\paragraph{At ``the underfill is drawn in by capillarity''.}
The plates are the lower face of the die, $z=h$, and the upper face of the interposer, $z=0$. Liquid enters along the edge $x=0$ and moves towards $x=L$; its contact lines on both plates stand at $x=\ell(t)$. The premises are:
\begin{itemize}
\item The plates are flat, parallel, rigid and free of bumps, and nothing varies along the die edge (the $y$ direction).
\item The liquid is incompressible and Newtonian. Its viscosity $\mu$, its surface tension $\gamma$ and the contact angle $\theta<90^\circ$, measured through the liquid and equal on both plates, stay constant during the fill.
\item The liquid at the inlet and the gas ahead of the front are both at the ambient pressure $p_a$. The gas offers no viscous resistance.
\item Gravity, inertia and the extra pressure losses at the inlet and close to the meniscus are left out.
\item The front starts from $\ell(0)=0$.
\end{itemize}
Under these premises the fill time is
\begin{equation}
t_L=\frac{3\mu L^2}{h\gamma\cos\theta}.
\label{eq:result}
\end{equation}
The comments below supply the steps that lead to it.

\paragraph{At ``the capillary pressure is $2\gamma\cos\theta/h$''.}
The pressure is uniform on each side of the meniscus, so the Young--Laplace law gives the meniscus a constant curvature. Since nothing varies along $y$, its section is an arc of some radius $R$, and its second principal curvature is zero. This is why one term $\gamma/R$ appears, where a spherical cap would have two.

By symmetry the centre of the arc lies on the midplane, on the gas side:
\begin{equation}
x_m(z)=x_c-\sqrt{R^2-\left(z-\tfrac{h}{2}\right)^2}.
\end{equation}
At the lower plate the tangent must make the angle $\theta$ with the wetted wall, which requires $dx_m/dz=-\cot\theta$ at $z=0$. Differentiating the arc gives
\begin{equation}
\frac{h/2}{\sqrt{R^2-h^2/4}}=\cot\theta
\quad\Longrightarrow\quad
R=\frac{h}{2\cos\theta}.
\end{equation}
The liquid just behind the meniscus is therefore below ambient pressure by
\begin{equation}
\Delta p=\frac{\gamma}{R}=\frac{2\gamma\cos\theta}{h}.
\label{eq:dp}
\end{equation}

\paragraph{At ``the flow is plane Poiseuille flow''.}
Away from the inlet and the meniscus the velocity has the $x$ component $u$ alone. Incompressibility then gives $\partial u/\partial x=0$, so the convective term $u\,\partial u/\partial x$ vanishes identically. The remaining inertial term, $\rho\,\partial u/\partial t$ with density $\rho$, is dropped by premise. Without gravity the $z$ component of the momentum equation gives $\partial p/\partial z=0$, and the $x$ component becomes
\begin{equation}
\frac{\partial p}{\partial x}=\mu\frac{\partial^2u}{\partial z^2}.
\end{equation}
The left side does not depend on $z$ and the right side does not depend on $x$. Both equal a function of time, written $-G(t)$, so the pressure falls linearly along the gap. Two integrations with no slip, $u=0$ at $z=0$ and $z=h$, give
\begin{equation}
u(z)=\frac{G}{2\mu}\,z(h-z).
\end{equation}
The mean over the gap is
\begin{equation}
U=\frac1h\int_0^h u\,dz=\frac{Gh^2}{12\mu}.
\label{eq:mean}
\end{equation}

\paragraph{At ``the front moves with the liquid''.}
The liquid has many velocities, from zero at the plates to $3U/2$ on the midplane. Conservation of volume selects the one that belongs to the front. Per unit width, the liquid in the gap occupies the area $h\ell-A_m$, where $A_m$ is the area between the curved meniscus and the line $x=\ell$. The meniscus keeps its shape, so $A_m$ is constant. The inflow per unit width is $hU$, hence
\begin{equation}
\frac{d\ell}{dt}=U.
\end{equation}
Using the midplane velocity instead would make the fill time too short by the factor $2/3$.

The same comparison shows why the parabola cannot reach up to the meniscus. Midplane liquid catches up with the front, while liquid at the plates lags behind it. Near the front the liquid must turn from the midplane towards the plates. The pressure loss of this turning region is the loss at the meniscus that the premises leave out.

\paragraph{At ``hence $\ell\,d\ell/dt$ is constant''.}
The pressure is $p_a$ at the inlet and $p_a-\Delta p$ behind the meniscus. With a linear fall over the wetted length, $G=\Delta p/\ell$. Inserting \eqref{eq:dp} into \eqref{eq:mean} gives
\begin{equation}
\frac{d\ell}{dt}=\frac{h^2}{12\mu\ell}\,\frac{2\gamma\cos\theta}{h}
=\frac{h\gamma\cos\theta}{6\mu\ell}.
\label{eq:ode}
\end{equation}
The two powers of $h$ explain why a thinner gap fills more slowly. Halving $h$ doubles the capillary pressure, but it divides the mean velocity per unit pressure gradient by four. The front speed at a given $\ell$ is halved.

\paragraph{At ``energy gives the same law''.}
This is a second route to \eqref{eq:ode} that does not use the shape of the meniscus. When the front advances by $d\ell$, each plate exchanges a dry strip for a wet one. Let $\theta$ be the equilibrium contact angle. By Young's equation the exchange then releases $\gamma\cos\theta\,d\ell$ per unit width and plate. The ambient pressure does equal and opposite work at the inlet and at the front, so the released surface energy is what viscosity dissipates. With $u=6Uz(h-z)/h^2$ the dissipation per unit length and width is
\begin{equation}
\mu\int_0^h\left(\frac{\partial u}{\partial z}\right)^2dz=\frac{12\mu U^2}{h}.
\end{equation}
The balance $2\gamma\cos\theta\,U=12\mu U^2\ell/h$ returns \eqref{eq:ode} after division by $U$.

\paragraph{At ``integrating''.}
Multiplying \eqref{eq:ode} by $2\ell$ turns its left side into $d(\ell^2)/dt$. With $\ell(0)=0$,
\begin{equation}
\ell^2=\frac{h\gamma\cos\theta}{3\mu}\,t.
\label{eq:washburn}
\end{equation}
Setting $\ell=L$ gives \eqref{eq:result}. The factor 3 is thus $12/(2\cdot2)$: 12 from the mean of the parabola, one 2 from the two wetted plates, and one 2 from integrating $\ell$.

Two consequences follow. Half the length is filled after a quarter of $t_L$. The speed at the far edge, $h\gamma\cos\theta/(6\mu L)$, is half the average speed $L/t_L$.

\paragraph{At ``equal contact angles''.}
If the interposer has the angle $\theta_1$ and the die $\theta_2$, the centre of the arc lies at the height $R\cos\theta_1$ above the interposer and at the distance $R\cos\theta_2$ below the die. These add up to $h$, so $\Delta p=\gamma(\cos\theta_1+\cos\theta_2)/h$. For a positive sum of cosines the remaining steps are unchanged, and
\begin{equation}
t_L=\frac{6\mu L^2}{h\gamma(\cos\theta_1+\cos\theta_2)}.
\end{equation}
Equal angles restore \eqref{eq:result}.

\paragraph{At ``inertia is neglected''.}
Equation \eqref{eq:washburn} gives $U\propto t^{-1/2}$, which diverges at the start. The size of the dropped term can be read off the solution itself. Averaged over the gap, the acceleration term is $\rho\,dU/dt$, and the viscous term for the parabolic profile is $12\mu U/h^2$. Since $dU/dt=-U/(2t)$, the ratio of their magnitudes is
\begin{equation}
\frac{\rho\,|dU/dt|}{12\mu U/h^2}=\frac{\rho h^2}{24\mu t}.
\end{equation}
The front has advanced by one gap height, $\ell=h$, at $t=3\mu h/(\gamma\cos\theta)$. The ratio is then
\begin{equation}
r_h=\frac{\rho h\gamma\cos\theta}{72\mu^2},
\label{eq:ratio}
\end{equation}
and it falls as $1/\ell^2$ from there on.

\paragraph{At ``for example''.}
A silicon memory die sits 20 micrometres above a silicon interposer. The die length along the flow is assumed to be 10 mm. The model underfill has an assumed viscosity of 0.1 Pa\,s, an assumed surface tension of 0.03 N/m, an assumed contact angle of 30 degrees on both faces and an assumed density of 1500 kg/m$^3$.

Equation \eqref{eq:dp} gives a capillary pressure of 2.60 kPa, and \eqref{eq:result} gives the fill time
\begin{equation}
t_L=\frac{3\mu L^2}{h\gamma\cos\theta}=\text{57.7 s}.
\end{equation}
The front passes the middle of the die after 14.4 s and reaches the far edge at 86.6 micrometres per second. By \eqref{eq:ratio}, the dropped acceleration term is 0.108 percent of the viscous term when the front has advanced by one gap height. These values belong to the model underfill with the assumed parameters.

The step ``integrating'' is illustrated by the time $t$ at which the front reaches the position $\ell$, plotted for this underfill with the gap fixed at 20 micrometres and the other parameters as above. The curve steepens as the front slows down, so the first half of the die takes only a quarter of $t_L$ and the second half takes the rest. The straight line shows a front that fills the same length in the same time at the constant speed $L/t_L$.

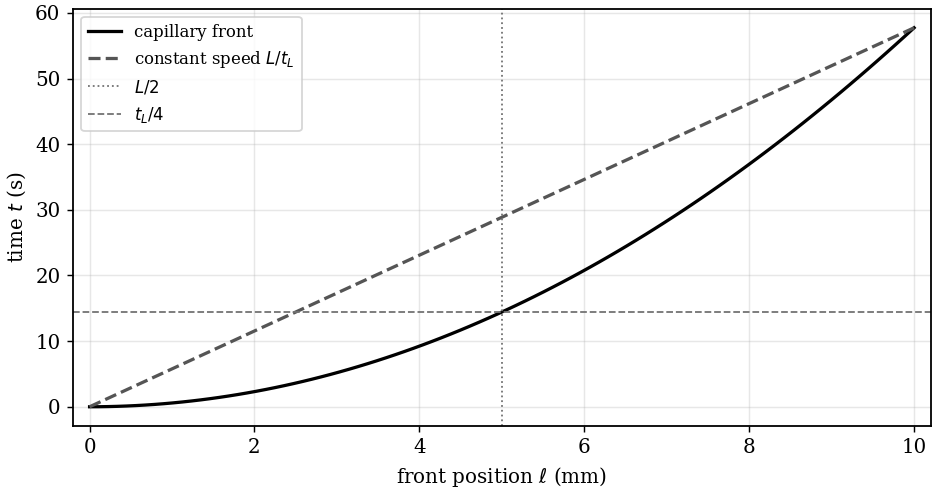

